A small hole in the wall of a hollow sphere absorbs light better than the wall material does, because light that enters is reflected many times before it finds the way out. Cavity blackbodies rely on this. A pocket under a growing metal film does the same with precursor molecules: replace the wall's absorptivity by the probability $s$ that a molecule sticks at one impact, and the absorptivity of the hole by $S$, the probability that a molecule entering the mouth is finally captured. The third quantity is $f$, the area of the flat mouth divided by the area of the wall behind it.

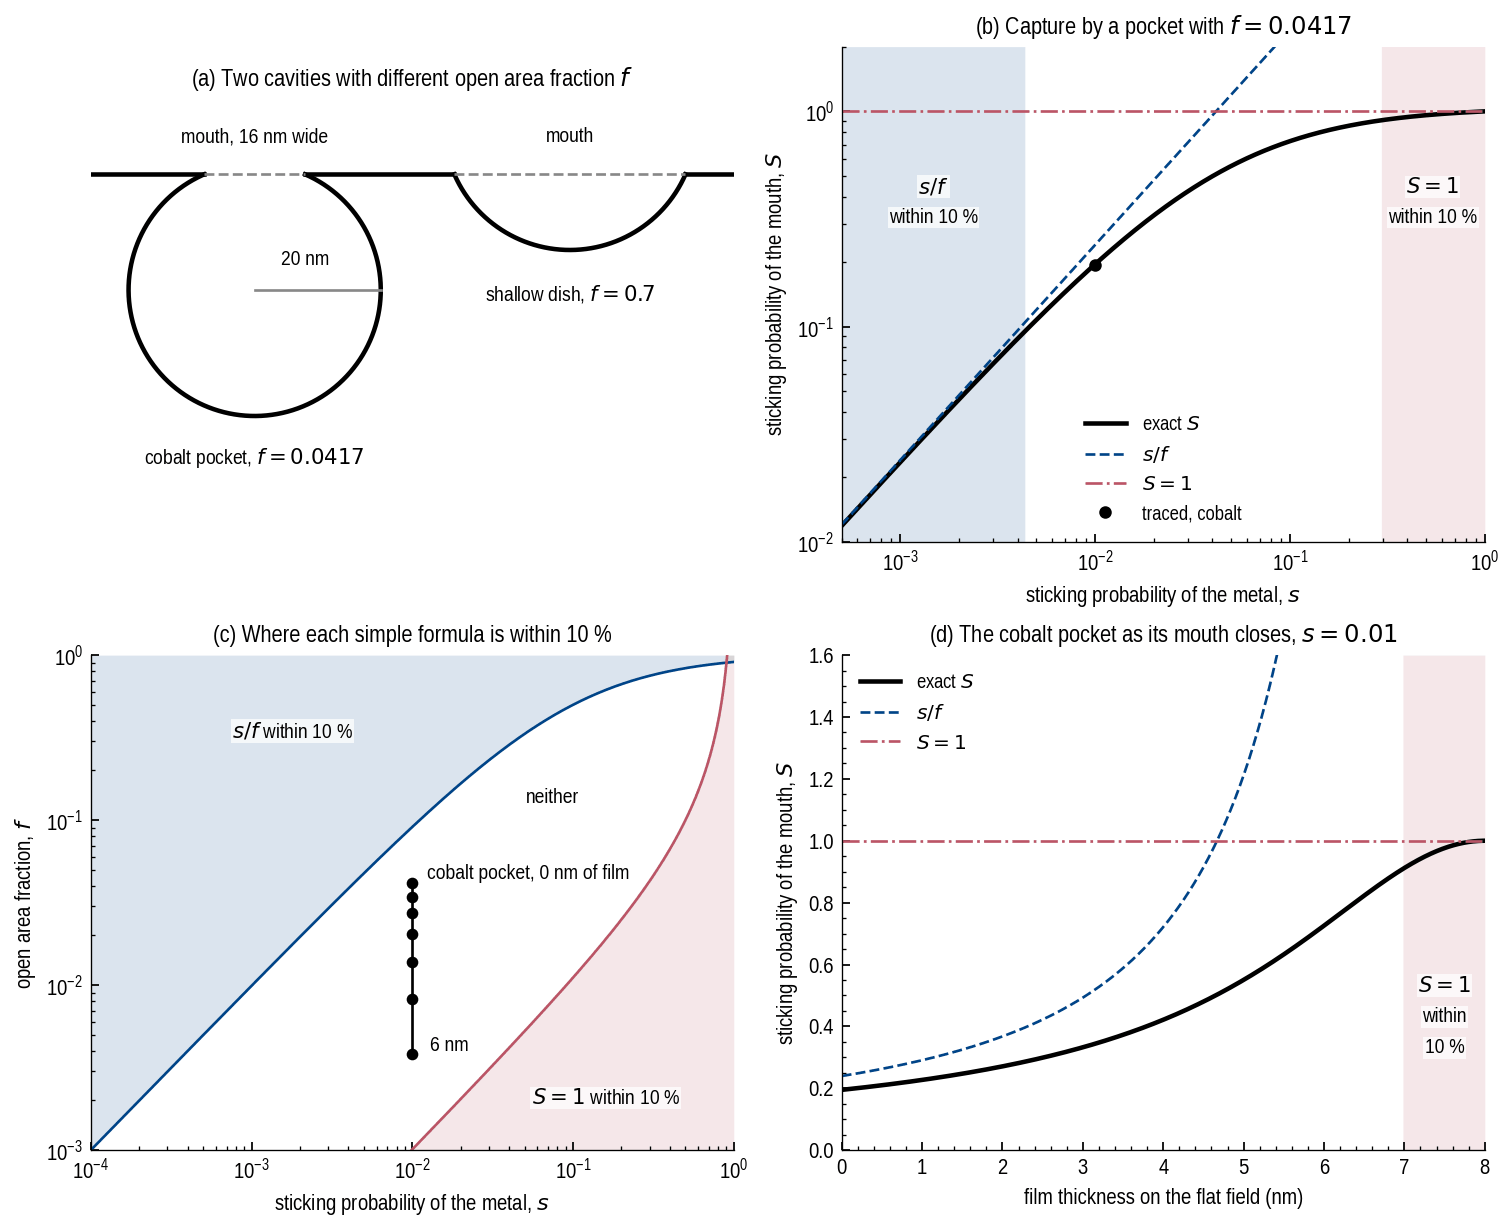

**What carries over**

For a sphere with diffusely re-emitting walls and straight flights between them, both problems have the same exact solution:

$$S=\frac{s}{s+(1-s)f}$$

At each impact the molecule either sticks, with probability $s$, or leaves the wall and escapes, with probability $(1-s)f$, or stays in play. $S$ is the share of sticking among the two endings.

The two familiar shortcuts carry over as well. A blackbody designer sets $S=1$. Someone with weakly absorbing walls multiplies by the area gain and writes $S=s/f$. Both overestimate capture, and the shaded regions in (c) show where the excess is at most 10 % of the exact value:

| Shortcut | Within 10 % when | Safe rule |
|---|---|---|
| $S=s/f$ | $s\le 0.1f/(1-f)$ | $s\le f/10$ |
| $S=1$ | $s\ge f/(f+0.1)$ | $s\ge 10f$ |

For small $f$, the white strip between them spans nearly two decades in $s$. For a wide opening, the area formula reaches further than the safe rule suggests: follow the height $f=0.7$, that of the shallow dish, across (c) to the blue boundary.

**What changes: the wall**

A blackbody cavity is usually coated with a strong absorber, which puts it at the right-hand end of (b). There, a mouth with $f=0.0417$ is nearly black. The cobalt pocket has the same mouth but a rough typical sticking probability of $s=0.01$. Its marker in (b), obtained by following individual molecules, shows how far from black this hole is: most entrants come out again. A small opening is not enough; it must be small compared with $s$.

The area formula isn't quite good enough here either. It gives $0.01/0.0417=0.240$, against 0.195 from the exact expression, an excess of 23 %. In (c), go straight up from the top cobalt point to the blue boundary. The open fraction there is about 0.09, so the mouth-to-wall ratio would have to be roughly twice as large.

**What changes: the geometry**

Absorbed light leaves the cavity's shape alone. Captured molecules leave metal behind, and the film also narrows the mouth. The pocket therefore moves down the column of points in (c), one point per nanometre of film on the flat surface outside. It moves away from the range of $s/f$ and towards that of $S=1$, yet none of the seven points lies in either.

Panel (d) shows the same passage on a linear scale. Find the thickness at which the two shortcuts cross, then drop to the black curve. The shortcuts agree there because $f=s$, and the exact result is

$$S=\frac{1}{2-f}\approx\frac12$$

Both are too high by a factor of two. Agreement between these two estimates marks the middle of the range where neither should be used.

Only in the last nanometre before closure does $S=1$ come within 10 %. That part of (d) is the most idealised: the calculation keeps the cavity spherical, lets the lip advance as fast as the outside film, and omits the neck that forms above the mouth. The neck matters most when the mouth is narrow.

**Using the ranges elsewhere**

The 10 % limits belong to the sphere, where every wall point sees the mouth equally well. With uniform cosine entry and the same $s$ and $f$, other cavities in which every entering ray strikes the wall capture at most as much. For a rounded pocket with a short neck, compare $s$ with $f$ and choose the row of the table. Between the rows, the full expression costs only one more term. For a deep, narrow feature, even that expression can be well too high, and the transport has to be calculated for the actual shape.